Oscillator strength of a Tauc–Lorentz term: a model with one mode

1. Oscillator strength and the high-energy limit

Let a film be linear, isotropic and nonmagnetic, with a local dielectric function ε = ε₁ + iε₂ of the photon energy E. Units are SI, and fields vary as exp(−iEt/ħ), so that absorption means ε₂ > 0. A real constant ε∞ stands for all polarization that is not tied to the absorption under study. If the response is causal and ε − ε∞ vanishes at high energy, the Kramers–Kronig relation holds:

ε₁(E) − ε∞ = (2/π) P∫₀^∞ g(ξ) dξ/(ξ² − E²),   g(ξ) = ξ ε₂(ξ).   (1)

Here P denotes the principal value. Suppose that g is integrable and that at large ξ it is of order 1/ξ² or smaller, with a derivative of order 1/ξ³ or smaller. Multiply (1) by E² and split the integral at E/2 and 3E/2.

Below E/2 the kernel E²/(ξ² − E²) is bounded in magnitude by 4/3 and tends to −1 at each ξ as E grows. By dominated convergence this part tends to minus the integral of g. Above 3E/2 the kernel is bounded by 4/5, so this part vanishes with the tail of the integral of g. The middle part is the principal value of h(ξ)/(ξ − E), with h = E²g/(ξ + E), over an interval symmetric about E. Its magnitude is at most E times the largest |h′| in the interval, and h′ is of order 1/E², so it vanishes too. The general statement is therefore

E²(ε₁ − ε∞) → −Ep² as E → ∞,   Ep² = (2/π) ∫₀^∞ ξ ε₂(ξ) dξ.   (2)

We call Ep² the oscillator strength of the absorption. Free electrons of charge −e, mass m and density N have ε₁ − ε∞ = −ħ²Ne²/(ε₀mE²), where ε₀ is the vacuum permittivity. The strength thus corresponds to an effective electron density

Neff = ε₀mEp²/(ħ²e²).

2. One damped mode with an absorption edge

The smallest model with a resonance and a line width has one mode. Take electrons of density N, each with a displacement y driven by the macroscopic field F:

m(d²y/dt² + γ dy/dt + ω₀²y) = −eF.

Their polarization is −Ney. With E₀ = ħω₀ > 0, C = ħγ > 0 and an energy A defined by AE₀ = ħ²Ne²/(ε₀m), the dielectric function is that of a Lorentz oscillator,

εL(E) = ε∞ + AE₀/(E₀² − E² − iCE).   (3)

Its imaginary part is AE₀CE/D(E), where

D(E) = (E² − E₀²)² + C²E².

The poles of (3) lie in the lower half of the complex E plane, so (1) applies. At high energy, (3) gives E²(Re εL − ε∞) → −AE₀ by inspection. Comparison with (2) shows that the strength of the mode is AE₀, and that

p(ξ) = (2C/π) ξ²/D(ξ)

has unit integral over positive ξ. The function p is the distribution of that strength in energy.

The second premise of the model is an absorption edge at an energy Eg ≥ 0. The absorption of the mode is multiplied by the Tauc factor T(E), equal to (1 − Eg/E)² above Eg and to zero below it. This gives the Tauc–Lorentz term

ε₂(E) = AE₀C (E − Eg)²/[E D(E)] for E > Eg,   ε₂(E) = 0 for 0 < E ≤ Eg.   (4)

The real part is defined by (1). Since D has no real zero, g is continuous. At large ξ it behaves as AE₀C/ξ², and its derivative as −2AE₀C/ξ³. The premises of (2) are met, and the general statement predicts

Ep² = (2/π) AE₀C ∫ from Eg to ∞ of (ξ − Eg)² dξ/D(ξ).   (5)

Write Ep² = AE₀f. Then (5) says that f is the mean of the Tauc factor over the distribution p:

f = ∫₀^∞ T(ξ) p(ξ) dξ.

For Eg > 0 the factor T lies between 0 and 1, so the strength is finite and 0 < f < 1. Raising Eg lowers T at every energy above the edge, so f decreases with Eg. As Eg → 0, T tends to 1 at each positive ξ, and dominated convergence gives Ep² → AE₀. These conclusions hold for all C > 0.

3. The strength in closed form

From here on let the mode be underdamped, 0 < C < 2E₀. Define

a = √(E₀² − C²/4),   z = a + iC/2,   b = E₀² − C²/2.

Then |z| = E₀ and z² = b + iaC. For real ξ we have D(ξ) = |ξ² − z²|², and hence

1/D(ξ) = (1/(aC)) Im[1/(ξ² − z²)].   (6)

Both the strength and the real part now follow from one integral. For any nonzero w,

(ξ − Eg)²/(ξ² − w²) = 1 + [(w − Eg)²/(ξ − w) − (w + Eg)²/(ξ + w)]/(2w).

Take Im w > 0 and integrate from Eg to a cutoff Λ. Up to terms that vanish as Λ → ∞, the result is

Λ − Eg − 2Eg ln(Λ/E₀) + G(w),

G(w) = {(Eg + w)² ln[(Eg + w)/E₀] − (Eg − w)² ln[(Eg − w)/E₀]}/(2w).   (7)

The logarithms are on the principal branch, whose cut neither ξ + w nor ξ − w crosses. For real w = E > 0 the principal value of the integral has the same form, with |Eg − E| in the second logarithm. We call this real function G₁(E).

The terms that contain Λ are real, so they drop out of the imaginary part in (6). Equation (5) becomes

Ep² = (2AE₀/(πa)) Im G(z).   (8)

To put this in real form, write Eg + z = r₊ exp(iφ₊) and Eg − z = r₋ exp(−iφ₋), where

r± = √(E₀² + Eg² ± 2aEg),   φ± = π/2 − arctan[2(Eg ± a)/C].

Both angles lie between 0 and π. With x = Eg/E₀, the prefactors of the logarithms in G(z) are

(Eg ± z)²/(2z) = (a/2)(1 + x²) ± Eg + i(C/4)(1 − x²).

Collecting the imaginary and real parts gives

f = (1/π) [(1 + x²)(φ₊ + φ₋) − (2Eg/a)(φ₋ − φ₊) + (C/(2a))(1 − x²) ln(r₊/r₋)],   (9)

Re G(z) = (a/2)(1 + x²) ln(r₊/r₋) + Eg ln(r₊r₋/E₀²) − (C/4)(1 − x²)(φ₊ + φ₋).

At Eg = 0 we have r₊ = r₋ and φ₊ + φ₋ = π, so (9) gives f = 1, as the general argument requires. To first order in Eg, the changes of the first and third terms in the bracket are −CEg/E₀² and +CEg/E₀². They cancel, and the second term leaves

f = 1 − (4Eg/(πa)) arccos(C/(2E₀)) + O(Eg²).

The strength therefore departs from AE₀ linearly as the gap opens.

Now let C → 0 at fixed A, E₀ and Eg < E₀. Then a → E₀, φ₊ → 0 and φ₋ → π, so that

f → (1 − x)²,   Ep² → A(E₀ − Eg)²/E₀.   (10)

In this narrow-line limit the mode keeps the fraction T(E₀) of its strength. If instead Eg > E₀, both angles tend to zero and so does f, because the line falls in the range that the Tauc factor removes.

4. The real part and its approach to the limit

The model allows a test of (2) that makes no use of the argument of Section 1: evaluate (1) at finite E and take the limit afterwards. Use (6) together with

1/[(ξ² − E²)(ξ² − z²)] = [1/(ξ² − E²) − 1/(ξ² − z²)]/(E² − z²).

Each of the two terms gives an integral of the kind that led to (7), and the cutoff cancels in their difference:

ε₁(E) − ε∞ = (2AE₀/(πa)) Im{[G₁(E) − G(z)]/(E² − z²)}.

Since 1/(E² − z²) = (E² − b + iaC)/D(E), and since (8) expresses Im G(z) through Ep², this is

ε₁(E) − ε∞ = {−Ep²(E² − b) + (2AE₀C/π)[G₁(E) − Re G(z)]}/D(E).   (11)

At Eg = 0, G₁ vanishes and Re G(z) = −πC/4, so (11) reduces to AE₀(E₀² − E²)/D(E), the real part of the oscillator term in (3). In the narrow-line limit, at E ≠ E₀, it reduces to Ep²/(E₀² − E²) with the strength (10).

At large E, expansion of (7) in Eg/E gives G₁(E) = 2Eg ln(E/E₀) + Eg + O(1/E²). Also 1/D(E) = [1 + 2b/E² + O(1/E⁴)]/E⁴. Inserting both in (11), we find

ε₁(E) − ε∞ = −Ep²/E² + B(E)/E⁴ + O(ln(E/E₀)/E⁶),

B(E) = (2AE₀C/π)[2Eg ln(E/E₀) + Eg − Re G(z)] − bEp².   (12)

The leading coefficient is the integral (5), in agreement with the general statement. The model also supplies the rate of convergence. Define the ratio

R(E) = −E²(ε₁ − ε∞)/Ep².

By (12), its first two terms are 1 − B(E)/(Ep²E²). For Eg > 0 the logarithm makes B positive at sufficiently high energy, so R tends to 1 from below, with a deficit of order ln(E/E₀)/E². The coefficient of the logarithm is proportional to Eg and vanishes for the Lorentz oscillator.

5. Numbers for a model amorphous oxide

Consider a model film that stands in for a wide-gap amorphous oxide such as Ta₂O₅. Its assumed parameters are A = 300 eV, E₀ = 5 eV, C = 2 eV, Eg = 4 eV and ε∞ = 1. All results below belong to this model and are not data for Ta₂O₅.

The auxiliary quantities are a = 4.899 eV, b = 23 eV², φ₊ = 0.1119 rad, φ₋ = 2.303 rad, r₊ = 8.955 eV, r₋ = 1.345 eV and Re G(z) = 4.260 eV. Equation (9) gives

f = 0.166,   Ep² = 249 eV²,   Ep = 15.8 eV.

The effective electron density is Neff = 1.81 × 10²³ cm⁻³, against N = 1.09 × 10²⁴ cm⁻³ for the mode before the Tauc factor is applied. At E = 2 eV, inside the gap, ε₂ vanishes and (11) gives ε₁ = 4.24, a refractive index of 2.06.

The first table varies the gap at fixed E₀ and C. It compares the closed form (9) with a numerical integration of the general expression (5), and with the narrow-line limit (10).

Eg (eV) | f from (9) | f from (5) | (1 − x)²
0 | 1.0000 | 1.0000 | 1
1 | 0.6834 | 0.6834 | 0.6400
2 | 0.4426 | 0.4426 | 0.3600
3 | 0.2725 | 0.2725 | 0.1600
4 | 0.1661 | 0.1661 | 0.0400

The two evaluations of f agree. For the model film, in the last row, the product AE₀ exceeds the strength by a factor of 6.02, while the strength exceeds its narrow-line value by a factor of 4.15.

How much of its strength does the mode keep as the gap opens, and how much does the line width matter? The figure shows f from (9) against Eg at fixed E₀ = 5 eV, for C = 0.5, 2 and 4 eV, together with the narrow-line limit (10). All curves fall from 1, linearly at first, but a broader line keeps more of its strength and retains a finite fraction even at Eg = E₀, where the narrow-line value vanishes.

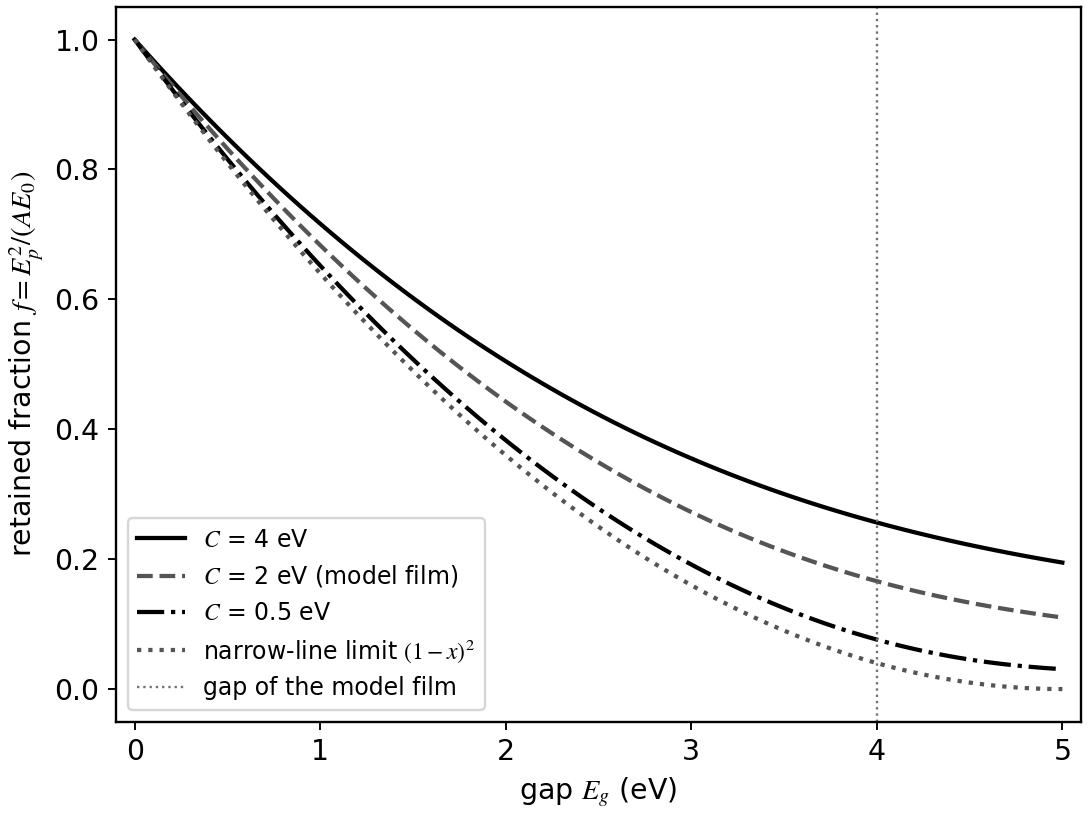

The excess over the narrow-line value comes from the high-energy wing of p, where T is larger than T(E₀). Integrating (5) over parts of its range shows that 19 percent of the strength lies below 6.5 eV and 32 percent lies above 20 eV. A spectrum of the model film that ends at 6.5 eV thus contains less than a quarter of Ep².

The second table follows the real part (11) toward its limit.

E (eV) | ε₁ − ε∞ | R from (11) | 1 − B/(Ep²E²)
10 | −1.44 | 0.57787 | 0.82480
20 | −0.514 | 0.82561 | 0.84991
50 | −0.0949 | 0.95251 | 0.95351
100 | −0.0245 | 0.98404 | 0.98413
1000 | −2.49 × 10⁻⁴ | 0.99970 | 0.99970

The ratio rises toward 1 through these rows. At 100 eV the magnitude of ε₁ − ε∞ falls short of Ep²/E² by 1.6 percent, and the term B/E⁴ accounts for this shortfall to better than one part in a hundred.

The strength also fixes the critical angle of the model film for X-rays. For a wave incident from vacuum at a grazing angle θ, the squared normal component of the wave vector in the film is proportional to ε − cos²θ. Define the critical angle θc as the angle at which the real part of this quantity changes sign, so that sin²θc = 1 − ε₁. With ε∞ = 1 and (4) as the sole absorption, (2) gives

E sin θc → Ep as E → ∞.

At E = 8000 eV, the full expression (11) yields θc = 0.00197 rad, and the limiting form sin θc = Ep/E yields 0.00197 rad. Putting AE₀ in place of Ep² would make sin θc too large by the factor 1/√f = 2.45.